\section*{Hole masses of a triangular metal layer: limits and scaling}

\paragraph{The result under comment.}
One orbital sits on each site of a triangular layer with spacing $a$. The matrix element between nearest neighbours is $-t$, with $t$ real and the site energy set to zero. The band width is $9|t|$. For $t>0$ the valence top lies at the zone corners K and K$'$, for $t<0$ at the zone centre $\Gamma$, with hole masses
\begin{equation}
m_K=\frac{2\hbar^2}{3ta^2}\quad(t>0),\qquad
m_\Gamma=\frac{\hbar^2}{3|t|a^2}\quad(t<0).
\label{masses}
\end{equation}
The numbers below belong to a model layer of the kind of the Cu layer in CuGaO$_2$, with assumed $|t|=$ 0.2 eV and assumed $a=$ 0.3 nm. Both signs of $t$ are kept. The holes do not interact, and each orbital state holds two spins.

\paragraph{On ``one orbital per site'': the band in three phases.}
Take $\boldsymbol\delta_1=a(1,0)$ and $\boldsymbol\delta_{2,3}=a(-\tfrac12,\pm\tfrac{\sqrt3}{2})$. The six neighbours are $\pm\boldsymbol\delta_j$, so with $\theta_j=\mathbf k\cdot\boldsymbol\delta_j$
\begin{equation}
E=-2tS,\qquad S=\sum_{j=1}^3\cos\theta_j,\qquad \theta_1+\theta_2+\theta_3=0 .
\label{band}
\end{equation}
Reversing the sign of $t$ turns the band upside down. The hole mass for one sign is therefore the electron mass at the band bottom for the other.

\paragraph{On the form of the masses: dimensional analysis.}
The model contains $\hbar$, $|t|$, $a$ and the sign of $t$. Let $m\propto\hbar^\alpha|t|^\beta a^\gamma$. Matching mass, time and length gives $\alpha+\beta=1$, $\alpha+2\beta=0$ and $2\alpha+2\beta+\gamma=0$, hence
\begin{equation}
m=C\,\frac{\hbar^2}{|t|a^2},\qquad C=C(\mathrm{sgn}\,t).
\end{equation}
The sign of $t$ is the one dimensionless datum left, and it selects $C=\tfrac23$ or $C=\tfrac13$. At fixed $a$ the mass diverges as $1/|t|$ for $t\to0$ and vanishes as $1/|t|$ for large $|t|$.

The scaling with $a$ depends on what happens to $t$. At fixed $t$ the mass falls as $a^{-2}$. If instead $|t|\propto a^{-n}$, then
\begin{equation}
m\propto a^{\,n-2},\qquad \frac{\delta m}{m}=(n-2)\frac{\delta a}{a}+O\!\left((\delta a/a)^2\right).
\end{equation}
The crossover is at $n=2$: below it, stretching makes the hole lighter; above it, heavier. With an assumed $n=$ 4, a uniform stretch of 1\,\% changes the mass by 2.01\,\%.

\paragraph{On ``the width is $9|t|$'': why not $12|t|$.}
Six neighbours could suggest a band from $-6|t|$ to $6|t|$. The phases forbid one end, because their sum is zero:
\begin{equation}
3+2S=\left|1+e^{i\theta_1}+e^{-i\theta_2}\right|^2\ge0 .
\end{equation}
So $-\tfrac32\le S\le3$. The upper limit is reached at $\Gamma$. The lower one requires three unit vectors that cancel, which makes all $\theta_j$ equal to $2\pi/3$ modulo $2\pi$ (K) or all equal to $-2\pi/3$ (K$'$). The energies at the two limits are $-6t$ and $3t$, a distance of $9|t|$. For the model layer this is 1.80 eV.

\paragraph{On ``hole mass'': small wavevectors and the first corrections.}
Let $\mathbf q$ be measured from the valence top, $x=qa$, and let $\varphi$ be the angle between $\mathbf q$ and $\boldsymbol\delta_1$. The hole energy is $\varepsilon=E_{\rm top}-E$, and the mass is defined by $\varepsilon=\hbar^2q^2/2m$ at lowest order. With $u_j=\mathbf q\cdot\boldsymbol\delta_j$ one has
\begin{equation}
\sum u_j=0,\quad \sum u_j^2=\tfrac32x^2,\quad
\sum u_j^3=\tfrac34x^3\cos3\varphi,\quad \sum u_j^4=\tfrac98x^4 .
\label{sums}
\end{equation}
The second sum contains no angle, which makes the mass isotropic. At $\Gamma$ the expansion of $\cos u_j$ gives, for $t<0$,
\begin{equation}
\varepsilon=\tfrac32|t|x^2\left[1-\frac{x^2}{16}+O(x^4)\right].
\label{gam}
\end{equation}
At K one expands $\cos(2\pi/3+u_j)=-\tfrac12\cos u_j-\tfrac{\sqrt3}{2}\sin u_j$. For $t>0$,
\begin{equation}
\varepsilon=\tfrac34tx^2\left[1+\frac{x\cos3\varphi}{2\sqrt3}-\frac{x^2}{16}+O(x^3)\right],
\label{kay}
\end{equation}
and K$'$ has the opposite sign of the $\cos3\varphi$ term. Equating $\hbar^2/2m$ to $\tfrac34ta^2$ and $\tfrac32|t|a^2$ yields (\ref{masses}). The factor of two between the masses is the ratio of $|\cos\theta_j|$ at the two points: $\tfrac12$ at K and 1 at $\Gamma$.

The corrections scale differently. Let $\eta$ be a tolerated relative change of $\varepsilon$. The leading correction reaches it at $x=2\sqrt3\,\eta$ for K, along the directions of strongest warping, and at $x=4\sqrt\eta$ for $\Gamma$. For $\eta=$ 10\,\% these estimates are $qa=$ 0.346 and $qa=$ 1.26.

\paragraph{On ``parabolic'': the density-of-states mass.}
The warping averages to zero at first order but not at second. Set $y=4\varepsilon/3t$ and solve (\ref{kay}) for $x^2$ at fixed energy:
\begin{equation}
x^2=y-\frac{\cos3\varphi}{2\sqrt3}\,y^{3/2}+\left(\frac1{16}+\frac{\cos^23\varphi}{8}\right)y^2+\dots
\end{equation}
The average over $\varphi$ is $y+y^2/8$. A pocket at K therefore has the area, in units of $a^{-2}$,
\begin{equation}
A_K=\frac{4\pi\varepsilon}{3t}\left[1+\frac{\varepsilon}{6t}+\dots\right].
\end{equation}
The mass $m_c=(\hbar^2/2\pi a^2)\,dA/d\varepsilon$ sets the density of states. The same steps with (\ref{gam}) give the $\Gamma$ value:
\begin{equation}
m_c=m_K\left[1+\frac{\varepsilon}{3t}+\dots\right],\qquad
m_c=m_\Gamma\left[1+\frac{\varepsilon}{12|t|}+\dots\right].
\label{mc}
\end{equation}

\paragraph{On ``pocket'': where separate pockets end.}
With $X=k_xa/2$, $Y=\sqrt3k_ya/2$ and $c=\cos X$, the band for $t>0$ obeys
\begin{equation}
\frac{\varepsilon}{t}=3+2S=(1+2c)^2-4c(1-\cos Y).
\label{contour}
\end{equation}
Consider the corner at $X=2\pi/3$, $Y=0$. For $\varepsilon<t$ its contour stays within $-1<c<0$. It cannot reach $Y=\pi$ either, where $\varepsilon/t=(1-2c)^2>1$. The pocket is closed. At $\varepsilon=t$ it touches $X=\pi$, $Y=0$, an edge midpoint M of the zone, where $S=-1$.

For $t<0$ the pocket surrounds $\Gamma$. On the zone edge $Y=\pi$, $|X|\le\pi/3$, one has $S=2c^2-2c-1\le-1$, and symmetry covers the other edges. The contour is closed as long as $S>-1$, that is, for $\varepsilon<8|t|$.

The contour $S=-1$ satisfies $\cos X(\cos X+\cos Y)=0$. It consists of straight lines, which join neighbouring M points into a hexagon with $3/4$ of the zone area. The remaining quarter belongs to the two corner pockets. A full zone holds $4/(\sqrt3a^2)$ carriers per area, so the pockets meet at the hole densities
\begin{equation}
p_M=\frac{1}{\sqrt3\,a^2}\quad(t>0),\qquad p_M=\frac{\sqrt3}{a^2}\quad(t<0).
\end{equation}

\paragraph{On ``add holes'': small and large density.}
At zero temperature $p=2gA/(4\pi^2a^2)$, with $g=2$ corner pockets or $g=1$ central pocket. Inverting the areas gives the hole Fermi energy
\begin{equation}
\varepsilon_F=b\,|t|\,pa^2\left[1-\frac{\pi}{8}pa^2+\dots\right],\qquad
b=\frac{3\pi}{4}\ (t>0),\quad b=3\pi\ (t<0).
\label{fermi}
\end{equation}
Expressed through density, the leading correction is the same for both signs. At the opposite end few electrons remain, with density $n_e=4/(\sqrt3a^2)-p$. They sit at the other extremum of the band, so that
\begin{equation}
\varepsilon_F=9|t|-b'|t|\,n_ea^2+\dots,\qquad
b'=3\pi\ (t>0),\quad b'=\frac{3\pi}{4}\ (t<0).
\end{equation}
The density $p_M$ divides the two regimes. For $p=$ 0.1 nm$^{-2}$, equation (\ref{fermi}) through its first correction gives 4.23 meV for $t>0$ and 16.9 meV for $t<0$.

\paragraph{On ``effective density of states'': small and large temperature.}
For dilute holes $p=N_v e^{-\zeta/k_BT}$, where $\zeta$ is the height of the chemical potential above the valence top and $N_v$ is the integral of the density of states times $e^{-\varepsilon/k_BT}$. For $k_BT\ll|t|$, (\ref{mc}) yields
\begin{equation}
N_v=\frac{4k_BT}{3\pi ta^2}\left[1+\frac{k_BT}{3t}\right],\qquad
N_v=\frac{k_BT}{3\pi|t|a^2}\left[1+\frac{k_BT}{12|t|}\right]
\label{nv}
\end{equation}
for $t>0$ and $t<0$, up to relative order $(k_BT/t)^2$. The leading terms differ by a factor of four: two from the mass and two from the number of pockets.

For $k_BT\gg9|t|$ the exponential is expanded. The band average of $E$ is zero, so the mean hole energy equals $E_{\rm top}$:
\begin{equation}
N_v=\frac{4}{\sqrt3a^2}\left[1-\frac{E_{\rm top}}{k_BT}+\dots\right],\qquad
E_{\rm top}=3t\ \text{or}\ 6|t| .
\end{equation}
The mass has dropped out of the leading term. The two leading laws intersect at $k_BT=\sqrt3\pi t$ for $t>0$ and at $4\sqrt3\pi|t|$ for $t<0$.

The effective density of states in units of $a^{-2}$, $N_va^2$, is plotted against $k_BT/|t|$ for both signs of $t$, with nearest-neighbour hopping only. The full band integrals are shown with the leading low-temperature laws and the common high-temperature limit. At low temperature the two signs follow separate linear laws; at high temperature both curves approach the same limit, the one for $t<0$ more slowly.

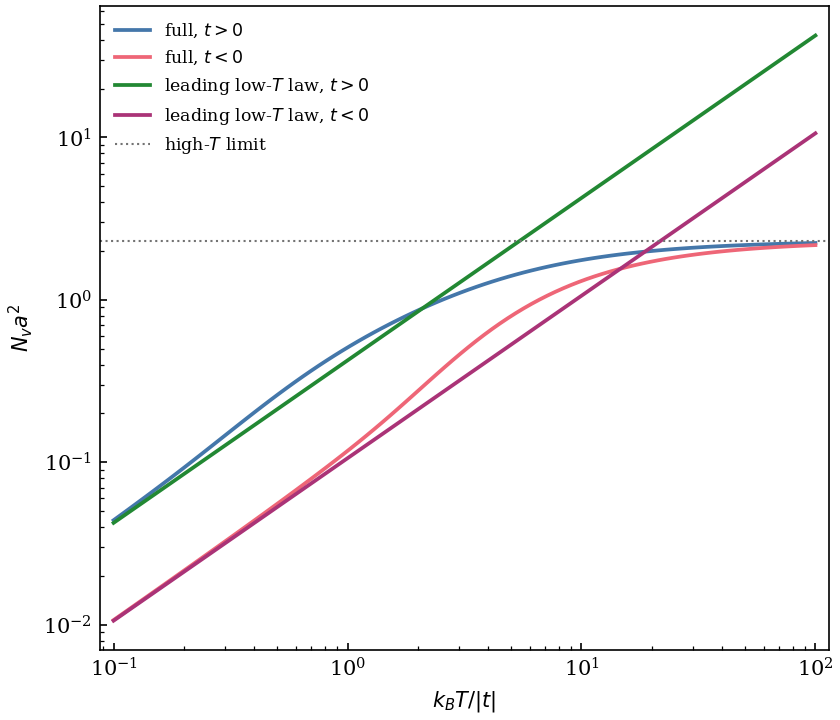

For $k_BT\ll|t|$, a second crossover, between dilute and degenerate holes, lies at $p\approx N_v$, where the leading Fermi energy equals $k_BT$. At 300 K the density chosen above is below $N_v$ for both signs.

\paragraph{On ``nearest neighbours'': a small second hopping.}
Let second neighbours, at distance $\sqrt3a$, have the matrix element $-t_2$ with $t_2\ge0$. Their vectors are the differences of the $\boldsymbol\delta_j$. With $f=\sum_je^{i\theta_j}$, so that $S=\mathrm{Re}f$,
\begin{equation}
E=-2t\,\mathrm{Re}f-t_2\left(|f|^2-3\right).
\label{two}
\end{equation}
Expanding with (\ref{sums}) gives
\begin{equation}
m_K=\frac{2\hbar^2}{3a^2(t-6t_2)},\qquad m_\Gamma=\frac{\hbar^2}{3a^2(|t|-3t_2)} .
\label{mtwo}
\end{equation}
The leading relative corrections are $6t_2/t$ and $3t_2/|t|$. For an assumed $t_2=$ 0.01 eV the full expressions multiply the masses by 1.43 and 1.18.

\paragraph{On ``the top lies at \dots'': when it moves.}
For $t_2>0$, put $\rho=-t/t_2$ and complete the square in (\ref{two}):
\begin{equation}
E=3t_2+\frac{t^2}{t_2}-t_2|f-\rho|^2 .
\end{equation}
The valence top is the point where $f$ comes nearest to $\rho$.

\emph{Case $t<0$.} Since $|f|\le3$, the nearest value for $\rho\ge3$ is $f=3$, which is $\Gamma$. The crossover is at $t_2=|t|/3$, where $m_\Gamma$ in (\ref{mtwo}) diverges. Beyond it $f=\rho$ can be met with phases $(0,\psi,-\psi)$ and $\cos\psi=(\rho-1)/2$. The top leaves $\Gamma$ continuously, at distance $k\simeq(2/\sqrt3a)\sqrt{3-\rho}$.

\emph{Case $t>0$.} Let $R=t/t_2>1$. A real $f$ requires $\sin\tfrac{\theta_1}2\sin\tfrac{\theta_2}2\sin\tfrac{\theta_3}2=0$, hence $f=1+2\cos\psi\ge-1$, and $f=-R$ is out of reach. At the smallest distance the two derivatives of $f$ must then be parallel. This puts the three points $e^{i\theta_j}$ on one line, so two of them coincide. With phases $(\phi,\phi,-2\phi)$ and $C_\phi=\cos\phi$, the squared distance $D=|f+R|^2$ obeys
\begin{align}
D-(R^2-3R+9)&=(1+2C_\phi)^2(4C_\phi+R-4),\\
D-(R-1)^2&=4(1+C_\phi)\left[4C_\phi^2+(R-4)C_\phi+1\right].
\end{align}
For $R\ge8$ the first right-hand side is nonnegative, and the top is at K. For $1<R<8$ the bracket in the second has no real zero and is positive, so the top is at M. The crossover $t_2=t/8$ is a jump: $m_K$ has grown by a factor of four there and is still finite. At M, along and across the $\boldsymbol\delta_j$ whose phase is zero,
\begin{equation}
m_\parallel=\frac{\hbar^2}{a^2(9t_2-t)},\qquad m_\perp=\frac{\hbar^2}{3a^2(t-t_2)} .
\end{equation}

\emph{Large $t_2$.} For $-1<\rho<3$ the top has $f=\rho$. Expanding $f$ about the phases $(0,\psi,-\psi)$ gives
\begin{equation}
m_\parallel=\frac{2\hbar^2}{t_2a^2(3-\rho)^2},\qquad
m_\perp=\frac{2\hbar^2}{3t_2a^2(3-\rho)(1+\rho)} .
\end{equation}
For $|t|\ll t_2$ both tend to $2\hbar^2/9t_2a^2$, with relative corrections $+2\rho/3$ and $-2\rho/3$. This limit is $m_K$ of (\ref{masses}) with $t\to t_2$ and $a\to\sqrt3a$: the layer has split into three triangular sublattices. A finite $t_2$ thus removes the divergence of the mass at $t\to0$.

\paragraph{Numbers for the model layer.}
All entries use the assumed $|t|$ and $a$. The first five rows have $t_2=0$, and $N_v$ is taken from (\ref{nv}) at 300 K.

\begin{center}
\begin{tabular}{lcc}
 & $t>0$ (K) & $t<0$ ($\Gamma$)\\
hole mass ($m_e$) & 2.82 & 1.41\\
pockets meet at $\varepsilon$ (eV) & 0.2 & 1.60\\
pockets meet at $p$ (nm$^{-2}$) & 6.42 & 19.2\\
$N_v$ (nm$^{-2}$) & 0.636 & 0.154\\
thermal laws intersect at $k_BT$ (eV) & 1.09 & 4.35\\
top moves at $t_2$ (eV) & 0.0250 & 0.0667
\end{tabular}
\end{center}